# How much trapped charge does a ferroelectric transistor need to keep its interlayer below breakdown?

**Question**

I am modelling a gate stack with a ferroelectric film of Si-doped HfO₂ on a thin SiON interlayer, on silicon. The polarisation $P$ points towards the silicon, and the field in the ferroelectric is $E_f$. Without trapped charge, my interlayer field comes out above the breakdown field $E_{bd}$.

How much charge must be trapped between the two insulators to prevent this? Why doesn't the electron charge in the silicon channel do the job, since it balances the polarisation anyway? And is $E_f$ the field before or after trapping?

---

**Answer**

Let $s$ be the opposing charge per area at the ferroelectric/interlayer interface. The smallest sufficient amount is

$$s_{\min}=\max\left(0,\;P+\varepsilon_0\varepsilon_fE_f-\varepsilon_0\varepsilon_iE_{bd}\right),$$

where $E_f$ is the field **with the trapped charge in place**. Channel charge does not count towards $s$, because it sits on the far side of the interlayer. The derivation follows.

## Premises and signs

- The layers are planar and all fields lie along $z$, which runs from the gate to the silicon. Positive $E_f$, $E_i$ and $P$ point along $+z$.
- Neither insulator contains charge in its volume, and $P$ is uniform. The fields $E_f$ (ferroelectric) and $E_i$ (interlayer) are then uniform too.
- The total polarisations are
$$P_f^{tot}=P+\varepsilon_0(\varepsilon_f-1)E_f,\qquad P_i^{tot}=\varepsilon_0(\varepsilon_i-1)E_i .$$
So $P$ excludes the linear response described by $\varepsilon_f$. If you insert the total polarisation for $P$, you must set $\varepsilon_f=1$, or the linear part is counted twice.
- The net charge per area at the interface, apart from polarisation charge, is $-s$. For trapped electrons of areal density $N$ and no other such charge there, $s=eN$.
- The interlayer is safe if $|E_i|\le E_{bd}$, with the limit itself allowed.

I use the abbreviations

$$A=P+\varepsilon_0\varepsilon_fE_f,\qquad D_{bd}=\varepsilon_0\varepsilon_iE_{bd},$$

and take $A\ge0$, as in your case.

## Step 1: the field jump at the interface

Put a flat Gaussian box around the interface. Gauss's law, with all charges included, gives

$$\varepsilon_0(E_i-E_f)=-s+\sigma_b .$$

The polarisation charge $\sigma_b$ is the sum of each layer's polarisation along its own outward normal. That normal is $+z$ for the ferroelectric and $-z$ for the interlayer, so

$$\sigma_b=P_f^{tot}-P_i^{tot}
=P+\varepsilon_0(\varepsilon_f-1)E_f-\varepsilon_0(\varepsilon_i-1)E_i .$$

Insert this and collect the terms in $E_i$ on the left:

$$\varepsilon_0\varepsilon_iE_i=P+\varepsilon_0\varepsilon_fE_f-s=A-s. \tag{1}$$

Each unit of opposing charge removes one unit of displacement from the interlayer at fixed $E_f$.

## Step 2: the minimum

Multiply the safety condition by the positive factor $\varepsilon_0\varepsilon_i$ and use (1):

$$|A-s|\le D_{bd}
\quad\Longleftrightarrow\quad
A-D_{bd}\le s\le A+D_{bd}. \tag{2}$$

There are two cases for $s\ge0$:

- If $A\le D_{bd}$, then $s=0$ satisfies both inequalities. No trapped charge is needed.
- If $A>D_{bd}$, the lower limit is positive and is the smallest permitted value.

Together they give

$$\boxed{s_{\min}=\max\left(0,\;P+\varepsilon_0\varepsilon_fE_f-\varepsilon_0\varepsilon_iE_{bd}\right)} \tag{3}$$

If you demand $|E_i|<E_{bd}$ strictly, $s$ must exceed the positive bound rather than equal it.

The upper limit in (2) matters as well: too much trapped charge reverses $E_i$ and drives it to breakdown in the other direction.

## Step 3: why channel charge does not protect the interlayer

Draw a second box from inside the interlayer to a depth in the silicon where the field vanishes. Let $Q_{Si}$ be the charge per area in this box, excluding the polarisation charge of the dielectrics. Gauss's law for the displacement gives

$$Q_{Si}=0-\varepsilon_0\varepsilon_iE_i=-(A-s). \tag{4}$$

With $s=0$, the silicon side does supply the full balancing charge $-A$. But the field lines that end on it have crossed the interlayer. Balancing the charge and limiting the field are therefore different requirements. At the minimum in (3), when it is positive, the trapped charge takes up $A-D_{bd}$ and the silicon side takes up $D_{bd}$.

The same argument shows why the position of the traps matters. Suppose the sheet $-s$ lies at a depth $d>0$ inside the interlayer, with $E_f$ unchanged. Between the ferroelectric and the sheet, the displacement is still $A$; it drops to $A-s$ beyond the sheet. If $A>D_{bd}$, the first part exceeds the breakdown field whatever the value of $s$.

## Step 4: which $E_f$ belongs in the formula?

Equation (1) relates fields and charge that exist at the same time, so $E_f$ is the field after trapping. The distinction matters when the voltage is held fixed.

Let $V$ be the potential drop across the two insulators, with thicknesses $t_f$ and $t_i$:

$$V=E_ft_f+E_it_i .$$

Solve for $E_f$, insert it in (1), and collect $E_i$:

$$K E_i(s)=P-s+\frac{\varepsilon_0\varepsilon_fV}{t_f},
\qquad
K=\varepsilon_0\left(\varepsilon_i+\varepsilon_f\frac{t_i}{t_f}\right). \tag{5}$$

Keep $P$ and $V$ fixed while $s$ changes. Then $E_i(s)=E_i(0)-s/K$. If $E_i(0)>E_{bd}$, reaching the limit takes

$$s_{\min}=K\left[E_i(0)-E_{bd}\right]. \tag{6}$$

This agrees with (3). By (5), $KE_i(0)=P+\varepsilon_0\varepsilon_fV/t_f$, so

$$s_{\min}=P+\varepsilon_0\varepsilon_f\,\frac{V-E_{bd}t_i}{t_f}-\varepsilon_0\varepsilon_iE_{bd},$$

and the fraction is the value of $E_f$ when $E_i=E_{bd}$.

Now suppose you insert the field $E_f(0)$ from before trapping. Equation (1) with $s=0$ turns that estimate into

$$s_0=P+\varepsilon_0\varepsilon_fE_f(0)-D_{bd}
=\varepsilon_0\varepsilon_i\left[E_i(0)-E_{bd}\right].$$

Dividing (6) by this gives

$$\frac{s_{\min}}{s_0}=1+\frac{\varepsilon_ft_i}{\varepsilon_it_f}>1. \tag{7}$$

The estimate is too small. As trapping lowers $E_i$, the fixed voltage shifts onto the ferroelectric, raises $E_f$, and adds displacement that must also be opposed.

## Numerical illustration: a model Si-doped HfO₂/SiON stack

The material parameters are assumed, so the results belong to this model:

| Quantity | Value | Status |
|---|---:|---|
| $P$ | 0.2 C/m² | assumed |
| $\varepsilon_f$ | 30 | assumed |
| $\varepsilon_i$ | 5 | assumed |
| $E_{bd}$ | 1.2 V/nm | assumed |
| $E_f$, after trapping | 0.1 V/nm | given |
| $t_f$ | 10 nm | given |
| $t_i$ | 1 nm | given |

The linear displacement of the ferroelectric is $\varepsilon_0\varepsilon_fE_f=$ 0.0266 C/m², so $A=$ 0.227 C/m². The interlayer can carry $D_{bd}=$ 0.0531 C/m². Since $A>D_{bd}$, trapped charge is needed:

$s_{\min}=A-D_{bd}=$ **0.173 C/m²**.

For singly charged trapped electrons, this is an areal density of 1.08 × 10¹⁴ cm⁻². The silicon side supplies the remaining fraction 0.234 of the balancing charge.

At this limit the two insulators together drop $V=$ 2.20 V. At the same $V$ and $P$ but with no trapped charge, (5) gives $E_i(0)=$ 3.65 V/nm and hence $E_f(0)=$ −0.145 V/nm. Using that earlier field would give $s_0=$ 0.108 C/m², too small by the factor 1.60 from (7). With that smaller charge trapped, the interlayer field would be 2.12 V/nm, still above the assumed breakdown field. The full $s_{\min}$ brings it down to 1.20 V/nm, the permitted limit.

The plot below shows $E_i$ against the trapped charge $s$, once at the fixed voltage $V=$ 2.20 V and once with $E_f$ held at its value before trapping, −0.145 V/nm; $P$, the permittivities and the thicknesses are those of the table. Both lines start at the same field, but the one at fixed voltage falls more slowly. It reaches $E_{bd}$ only at $s_{\min}$, whereas the other already does so at $s_0$.

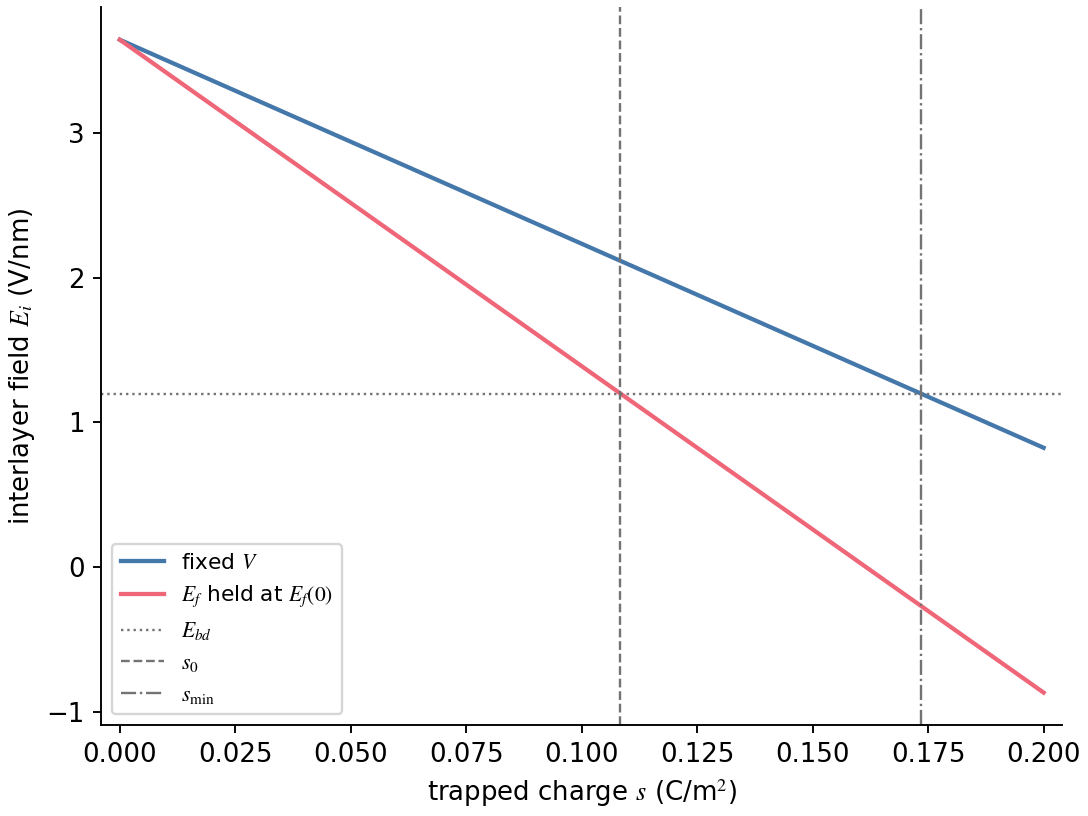

